# Oil-filled lid joint: does roughness raise or lower the gap conductance?

## Question

A package lid carries straight, parallel machining grooves and faces a flat heat-sink base. Silicone oil fills the whole gap, and the two solids touch nowhere. I want the conductance of the oil layer and its temperature drop. My data are:

| Quantity | Symbol | Value |
|---|---|---|
| side of the square joint | $L$ | 30 mm |
| oil volume in the joint | $V$ | 18 mm³ |
| groove amplitude (half of peak to valley) | $a$ | 8 µm |
| groove pitch | $\lambda$ | 400 µm |
| heat flow from lid to base | $P$ | 60 W |
| oil conductivity, an assumed value for a model oil | $k_g$ | 0.15 W/(m K) |

The local gap, measured perpendicular to the base, is

$$t(x)=d+a\cos\frac{2\pi x}{\lambda},$$

where $d$ is the mean gap. I take the lid surface and the base surface as isothermal, the edges of the oil layer as insulated, and the oil as being at rest with constant conductivity. Radiation is left out. There is no temperature jump where oil meets solid, so the total jump length is $M=0$.

So far I have used $h_g=k_g/d$. One colleague says that I should multiply this by $1+s^2/d^2$, where $s^2$ is the variance of the gap. Another says that roughness must make the joint worse, so the correction should go the other way.

1. Is $k_g/d$ too high or too low, and what temperature drop does it predict?
2. How large is the roughness correction, and how close does the variance formula come for these grooves?
3. Heat can also move sideways in the oil. Can that overturn the answer?
4. Would a flat lid be better?

## Answer

**In short:** $k_g/d$ is a lower bound, so it overestimates the temperature drop. For your grooves, parallel conduction gives a conductance 9.1 % above it; the variance formula gives 8.0 %. Sideways conduction can raise the conductance further, but it cannot lower it. Your second colleague's expectation that roughness makes the joint worse holds if the smallest gap is held fixed instead of the mean gap.

### Step 1: the local conduction law

I keep a constant jump length $M$ for the moment, because it costs nothing, and set it to zero when the numbers go in.

Suppose that the gap varies slowly along the joint, so that heat crosses each narrow column of oil perpendicular to the base. Let $q$ be the local heat flux and $\Delta T$ the temperature difference between lid and base. The oil takes up a difference $qt/k_g$. The jumps at the two surfaces together take up $qM/k_g$, which is the definition of $M$. Adding these gives

$$\Delta T=\frac{q\,(t+M)}{k_g}\quad\Rightarrow\quad q=\frac{k_g\,\Delta T}{t+M}.$$

All columns share the same $\Delta T$, so their heat flows add. With angle brackets for the average over the projected joint area,

$$h_g=\frac{\langle q\rangle}{\Delta T}=k_g\left\langle\frac{1}{t+M}\right\rangle .$$

The quantity to average is therefore the reciprocal of the gap, not the gap itself.

### Step 2: the lower bound and the variance correction

Write $t=d+u$, with $\langle u\rangle=0$ and $\langle u^2\rangle=s^2$, and let $Y=d+M$. For $Y+u>0$, putting the right-hand side over a common denominator confirms the identity

$$\frac{1}{Y+u}=\frac1Y-\frac{u}{Y^2}+\frac{u^2}{Y^2\,(Y+u)} .$$

On averaging, the middle term vanishes:

$$h_g=\frac{k_g}{Y}\left[1+\frac1Y\left\langle\frac{u^2}{Y+u}\right\rangle\right].$$

The remaining average cannot be negative. Hence

$$\boxed{h_g\ \ge\ \frac{k_g}{d+M}}$$

with equality when the gap is uniform. This settles the sign of the correction for every gap profile that satisfies the premises of Step 1.

For the size of the correction, split the last term once more:

$$\frac{u^2}{Y^2(Y+u)}=\frac{u^2}{Y^3}-\frac{u^3}{Y^3(Y+u)} .$$

Averaging gives

$$h_g=\frac{k_g}{d+M}\left[1+\frac{s^2}{(d+M)^2}-R\right],\qquad R=\frac{1}{Y^2}\left\langle\frac{u^3}{Y+u}\right\rangle .$$

If $|u|\le\varepsilon Y$ everywhere, with $\varepsilon<1$, then $|u^3/(Y+u)|\le u^2\,\varepsilon/(1-\varepsilon)$, and so

$$|R|\le\frac{\varepsilon}{1-\varepsilon}\,\frac{s^2}{Y^2}.$$

As $\varepsilon\to0$, the remainder becomes small compared with the variance term. That is the meaning of "weak roughness" here, and it justifies your first colleague's factor $1+s^2/d^2$ for $M=0$.

### Step 3: mean gap and lower bound in numbers

The joint is 75 groove pitches wide, a whole number, so the cosine averages to zero over the area. The oil volume then fixes the mean gap:

$$d=\frac{V}{L^2}$$

$d$ = (18 mm³)/(30 mm)² = 20 µm.

With $M=0$, the lower bound is

$$h_0=\frac{k_g}{d}$$

$h_0$ = (0.15 W/(m K))/(20 µm) = 0.7500 W/(cm² K).

The joint area is $A=L^2$ = 9 cm². The temperature drop follows from $\Delta T=P/(h_gA)$. Since $h_0$ is a lower bound on the conductance, it gives an upper bound on the drop:

$\Delta T_0$ = (60 W)/(0.7500 W/(cm² K) × 9 cm²) = 8.89 K.

This answers part 1: your estimate is too low in conductance and too high in temperature drop.

### Step 4: the variance formula in numbers

The average of $\cos^2$ over a pitch is $1/2$, so

$$s^2=\frac{a^2}{2}$$

and $s$ = 5.66 µm. The correction is $s^2/d^2$ = (32 µm²)/(400 µm²) = 0.0800. Therefore

$$h_2=\frac{k_g}{d}\left(1+\frac{s^2}{d^2}\right)$$

$h_2$ = 0.7500 W/(cm² K) × (1 + 0.0800) = 0.8100 W/(cm² K).

### Step 5: the full average for these grooves

For a cosine profile, the average in Step 1 can be done in closed form. Let $\theta=2\pi x/\lambda$ and substitute $w=\tan(\theta/2)$:

$$\left\langle\frac1t\right\rangle=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{d+a\cos\theta}
=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{2\,dw}{(d+a)+(d-a)w^2}=\frac{1}{\sqrt{d^2-a^2}} .$$

This requires $a<d$, which is the condition that the solids do not touch. Define $b=\sqrt{d^2-a^2}$. Then

$$h_\parallel=\frac{k_g}{b},\qquad b=\sqrt{(d-a)(d+a)} .$$

So the grooved joint conducts like a flat one whose gap is the geometric mean of the smallest and largest gaps. Here

$b$ = √(12 µm × 28 µm) = 18.3 µm,

$h_\parallel$ = (0.15 W/(m K))/(18.3 µm) = 0.8183 W/(cm² K).

The variance formula thus falls short of the full parallel average by 1.0 %. The remainder bound of Step 2 allows for this. With $\varepsilon=a/d$ = 0.400, it permits $|R|$ to reach 0.667 of the variance term, and the actual ratio is 0.139.

The mean and the variance do not fix the remainder $R$ of Step 2. Expanding $1/b$ in powers of $a/d$ and using $a^2=2s^2$ gives, for your grooves,

$$\frac{h_\parallel}{h_0}=1+\frac{s^2}{d^2}+\frac32\frac{s^4}{d^4}+\dots$$

A stepped gap that equals $d+s$ on half of the area and $d-s$ on the other half has the same mean and variance. Its parallel average is

$$\frac{h}{h_0}=\frac{1}{1-s^2/d^2}=1+\frac{s^2}{d^2}+\frac{s^4}{d^4}+\dots$$

The leading correction agrees, and the next one does not.

The grooves, the stepped gap and the variance formula rise together from $k_g/d$ at small amplitude, then fan out, with the grooves highest and the variance formula lowest of the three. Plotted is the conductance for parallel conduction against the groove amplitude $a$, with the mean gap held at $d$ = 20 µm, $k_g$ = 0.15 W/(m K) and $M=0$; the stepped gap has the variance $s^2=a^2/2$ of the grooves at each $a$. The vertical line marks your amplitude of 8 µm.

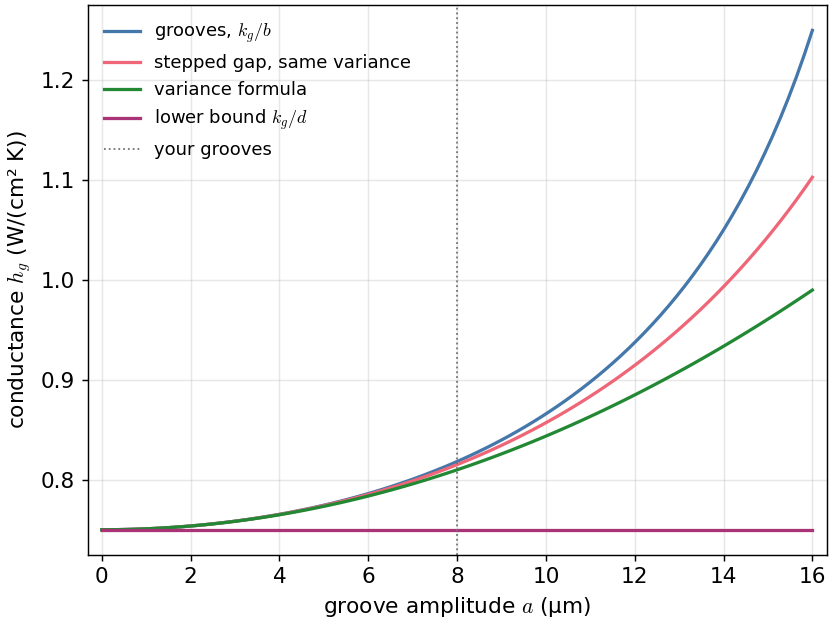

**Where does the gain come from?** The local flux is proportional to $1/t$. The narrower half of the joint area, where $\cos\theta<0$, carries the fraction

$$f=\frac{2}{\pi}\arctan\sqrt{\frac{d+a}{d-a}}$$

of the heat, by the same substitution. That is 63.1 % in your joint. The narrow strips gain more than the wide strips lose.

### Step 6: sideways conduction

Now drop the assumption that heat flows perpendicular to the base. I set $M=0$ and keep your isothermal surfaces and insulated edges. Let $T$ be the true temperature in the oil, $\mathbf q=-k_g\nabla T$ the true flux, and $G=h_gA$ the true conductance of the joint.

**A bound from below.** Take any divergence-free trial flux $\mathbf p$ that does not cross the insulated edges and carries a total heat flow $Q_p$ from lid to base. The divergence theorem gives

$$\int\frac{\mathbf p\cdot\mathbf q}{k_g}\,dV=-\int\mathbf p\cdot\nabla T\,dV=\Delta T\,Q_p .$$

For $\mathbf p=\mathbf q$, the same relation gives $\int q^2/k_g\,dV=G\,\Delta T^2$. Therefore

$$0\le\int\frac{|\mathbf p-\mathbf q|^2}{k_g}\,dV=\int\frac{p^2}{k_g}\,dV-2\,\Delta T\,Q_p+G\,\Delta T^2 .$$

Choose $\mathbf p$ perpendicular to the base, directed from lid to base, with magnitude $k_g\Delta T/t(x)$. It does not change along its own direction, so it is divergence-free. Both $\int p^2/k_g\,dV$ and $\Delta T\,Q_p$ equal $k_g\,\Delta T^2A\langle1/t\rangle$, and the inequality becomes

$$h_g\ge k_g\left\langle\frac1t\right\rangle\ge\frac{k_g}{d}.$$

The slow-variation assumption has dropped out. The parallel result is itself a lower bound on the true conductance, and $k_g/d$ lies below it.

**A bound from above.** Let $\tilde T$ be any smooth trial temperature that matches the temperatures of the two surfaces. Then $\varphi=\tilde T-T$ vanishes on both surfaces. Because $\nabla^2T=0$ and no heat crosses the edges, $\int\nabla\varphi\cdot\nabla T\,dV=0$. It follows that

$$\int k_g|\nabla\tilde T|^2dV=G\,\Delta T^2+\int k_g|\nabla\varphi|^2dV\ \ge\ G\,\Delta T^2 .$$

Let $z$ be the height above the flat base, whose temperature is $T_B$, and choose $\tilde T=T_B+\Delta T\,z/t(x)$. The integral over the height of one column is

$$\int_0^{t}\left[\frac{1}{t^2}+\frac{z^2t'^2}{t^4}\right]dz=\frac{1}{t}\left(1+\frac{t'^2}{3}\right),$$

where $t'=dt/dx$. Consequently

$$k_g\left\langle\frac1t\right\rangle\le h_g\le k_g\left\langle\frac{1+t'^2/3}{t}\right\rangle .$$

The slope of the gap controls the distance between the two bounds. For your grooves, $t'^2=(2\pi/\lambda)^2a^2\sin^2\theta$, and $a^2\sin^2\theta=a^2-(t-d)^2$. Dividing by $t$ and averaging,

$$\left\langle\frac{a^2\sin^2\theta}{t}\right\rangle=-(d^2-a^2)\left\langle\frac1t\right\rangle+2d-\langle t\rangle=d-b .$$

The upper bound is therefore

$$h_{\rm up}=k_g\left[\frac1b+\frac{4\pi^2}{3\lambda^2}(d-b)\right]$$

$h_{\rm up}$ = 0.15 W/(m K) × [1/(18.3 µm) + 82.2 mm⁻² × 1.67 µm] = 0.8204 W/(cm² K).

It exceeds $h_\parallel$ by 0.25 %. Sideways conduction therefore cannot overturn the answer: it acts in the same direction as the roughness correction, and for this pitch it adds at most that amount to the parallel value.

### Step 7: the temperature drops

Each drop below is $P/(h_gA)$ with the conductance in the same row.

| Estimate | $h_g$ in W/(cm² K) | $\Delta T$ in K |
|---|---|---|
| lower bound $k_g/d$ | 0.7500 | 8.89 |
| variance formula | 0.8100 | 8.23 |
| parallel average $k_g/b$ | 0.8183 | 8.15 |
| upper bound with sideways conduction | 0.8204 | 8.13 |

The last two rows enclose the true result of your model. The drop across the oil lies between 8.13 K and 8.15 K.

### Step 8: would a flat lid be better?

That depends on what stays the same when you remove the grooves.

- **Same oil volume.** The mean gap stays at 20 µm, and the flat joint has $h_g=k_g/d$ = 0.7500 W/(cm² K). The grooved lid is better.
- **Same smallest gap.** The flat lid sits at $d-a$ = 12 µm. Its conductance is $k_g/(d-a)$ = 1.250 W/(cm² K), which is above even the upper bound for the grooved joint. The flat lid is better, and the oil volume falls to 10.8 mm³.

Within parallel conduction, the break-even point is a flat gap of $b$ = 18.3 µm. A flat lid held closer than this beats the grooved one; a flat lid held farther away loses to it.

Whether roughness helps therefore depends on what is held fixed, but the correction to $k_g/d$ is never downward. At fixed mean gap, roughness raises the conductance; if it is weak and the gap varies slowly along the joint, the factor $1+s^2/d^2$ gives the leading correction. At fixed smallest gap, grooves add oil thickness everywhere except along the ridge lines, and the conductance falls.